## A silicon island losing its grip on an elastomer

**Problem.** A silicon island of thickness $h=$ 1 µm lies on a silicone elastomer layer of thickness $t=$ 20 µm, which is bonded to a rigid base. The bonded region is $-b\le x\le b$, with initial half-length $b_0=$ 4 mm. All parts start free of stress. The base is then stretched along $x$ by a strain $e=$ 0.1 % and held there.

The model elastomer has an assumed shear modulus $\mu=$ 0.5 MPa, and the interface an assumed toughness $\Gamma=$ 0.03 J/m². The silicon axes $x,y,z$ lie along [100], [010] and [001], with $z$ normal to the film. Compiled values by Oses (2018) are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa.

Find

1. the energy release rate $G$ at each edge when the bonded half-length is $b_0$;
2. the half-length $b_*$ at which symmetric debonding stops.

**Premises.** Strains are small and the materials linear elastic. The film stays flat, with zero strain along $y$ and zero stress along $z$. The elastomer stores energy in shear alone, and each point of it responds to the film directly above. Debonded film is free of traction. Debonding is quasi-static: it advances while $G>\Gamma$ and stops at $G=\Gamma$.

## Solution

### Step 1: the film's stiffness

**Predict:** the film is free to thin along $z$. Is its stiffness along $x$ above or below $C_{11}$?

Setting $\sigma_z=C_{12}\varepsilon_x+C_{11}\varepsilon_z=0$ gives $\varepsilon_z=-(C_{12}/C_{11})\varepsilon_x$. Hence $\sigma_x=E'\varepsilon_x$ with

$$E'=C_{11}-\frac{C_{12}^2}{C_{11}}.$$

It is below $C_{11}$: $E'=$ 141 GPa.

### Step 2: force balance

Let $u(x)$ be the film displacement. The base moves by $ex$, so the elastomer pulls on the film with shear stress $\tau=\mu(ex-u)/t$. Balance of forces on a film element reads

$$E'h\,u''+\frac{\mu}{t}(ex-u)=0.$$

**Predict:** which combination of the data sets the length over which the film picks up load?

With $w=u-ex$, the balance becomes

$$w''=\frac{w}{l^2},\qquad l=\sqrt{\frac{E'ht}{\mu}}.$$

The units under the root are (Pa · m · m)/Pa = m², so $l$ is a length:

$l=$ 2.37 mm.

Symmetry requires $w(0)=0$. The film ends carry no force, so $u'(\pm b)=0$, or $w'(\pm b)=-e$. Therefore

$$w=-e\,l\,\frac{\sinh(x/l)}{\cosh(b/l)},\qquad u'=e\left[1-\frac{\cosh(x/l)}{\cosh(b/l)}\right].$$

### Step 3: stored energy

Per unit width along $y$, film and elastomer together store

$$U=\int_{-b}^{b}\left[\frac{E'h}{2}u'^2+\frac{\mu}{2t}w^2\right]dx
=E'he^2\left[b-l\tanh\frac{b}{l}\right].$$

The debonded film and the elastomer beneath it store nothing.

### Step 4: energy release rate

**Predict:** two fronts move inward together. What factor must accompany $dU/db$?

The base is held fixed, so no external work is done. If each front advances by $da$, then $b$ falls by $da$ and the energy released is $2G\,da$. The factor is one half:

$$G=\frac12\frac{dU}{db}=G_{ss}\tanh^2\frac{b}{l},\qquad G_{ss}=\frac{E'he^2}{2}.$$

Here $G_{ss}$ is the limit for $b/l\to\infty$. Its units are Pa · m = J/m², and its value is 0.0705 J/m².

At the initial half-length, $b_0/l=$ 1.68, which gives

**$G(b_0)=$ 0.0614 J/m².**

This exceeds $\Gamma$, so debonding begins.

**Check through the edge stress.** The shear stress at $x=b_0$ has magnitude

$$|\tau|=\frac{\mu e l}{t}\tanh\frac{b_0}{l},$$

which is 55.4 kPa. The elastomer energy per unit area there, $\tau^2t/(2\mu)$, is 0.0614 J/m², equal to $G(b_0)$.

### Step 5: where debonding stops

**Predict:** as the bonded length shrinks, does the driving force rise or fall?

It falls, because $\tanh^2(b/l)$ increases with $b$ for $b>0$. Setting $G=\Gamma$ gives

$$b_*=l\,\operatorname{artanh}\sqrt{\frac{\Gamma}{G_{ss}}}.$$

The root exists because $\Gamma<G_{ss}$. With $\Gamma/G_{ss}=$ 0.426,

**$b_*=$ 1.85 mm.**

Each front has then advanced by $b_0-b_*=$ 2.15 mm. Replacing $G$ by the constant $G_{ss}>\Gamma$ would give no stopping length.

The plot below shows $G$ against the bonded half-length $b$, with $h=$ 1 µm, $t=$ 20 µm, $\mu=$ 0.5 MPa and $e=$ 0.1 % held fixed. Debonding starts at $b_0$ and follows the curve to the left until $G$ has fallen to $\Gamma$ at $b_*$. For long bonded regions the curve levels off, so there $G$ hardly depends on $b$.

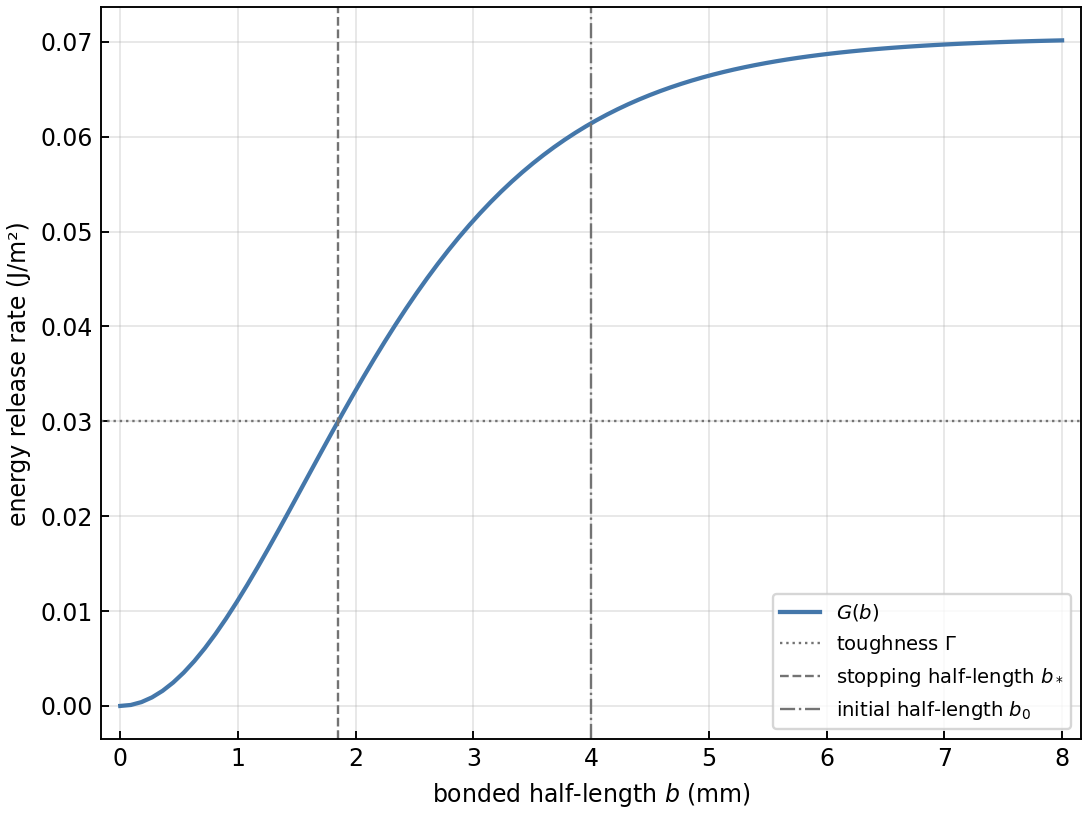

### Step 6: the short-ligament limit

**Predict:** for $b/l\to0$, does the film's stiffness still matter?

Since $\tanh(b/l)\to b/l$,

$$G\to G_{ss}\frac{b^2}{l^2}=\frac{\mu e^2b^2}{2t}.$$

Both $E'$ and $h$ cancel. In this limit the film strain tends to zero, and the elastomer's shear supplies the driving force.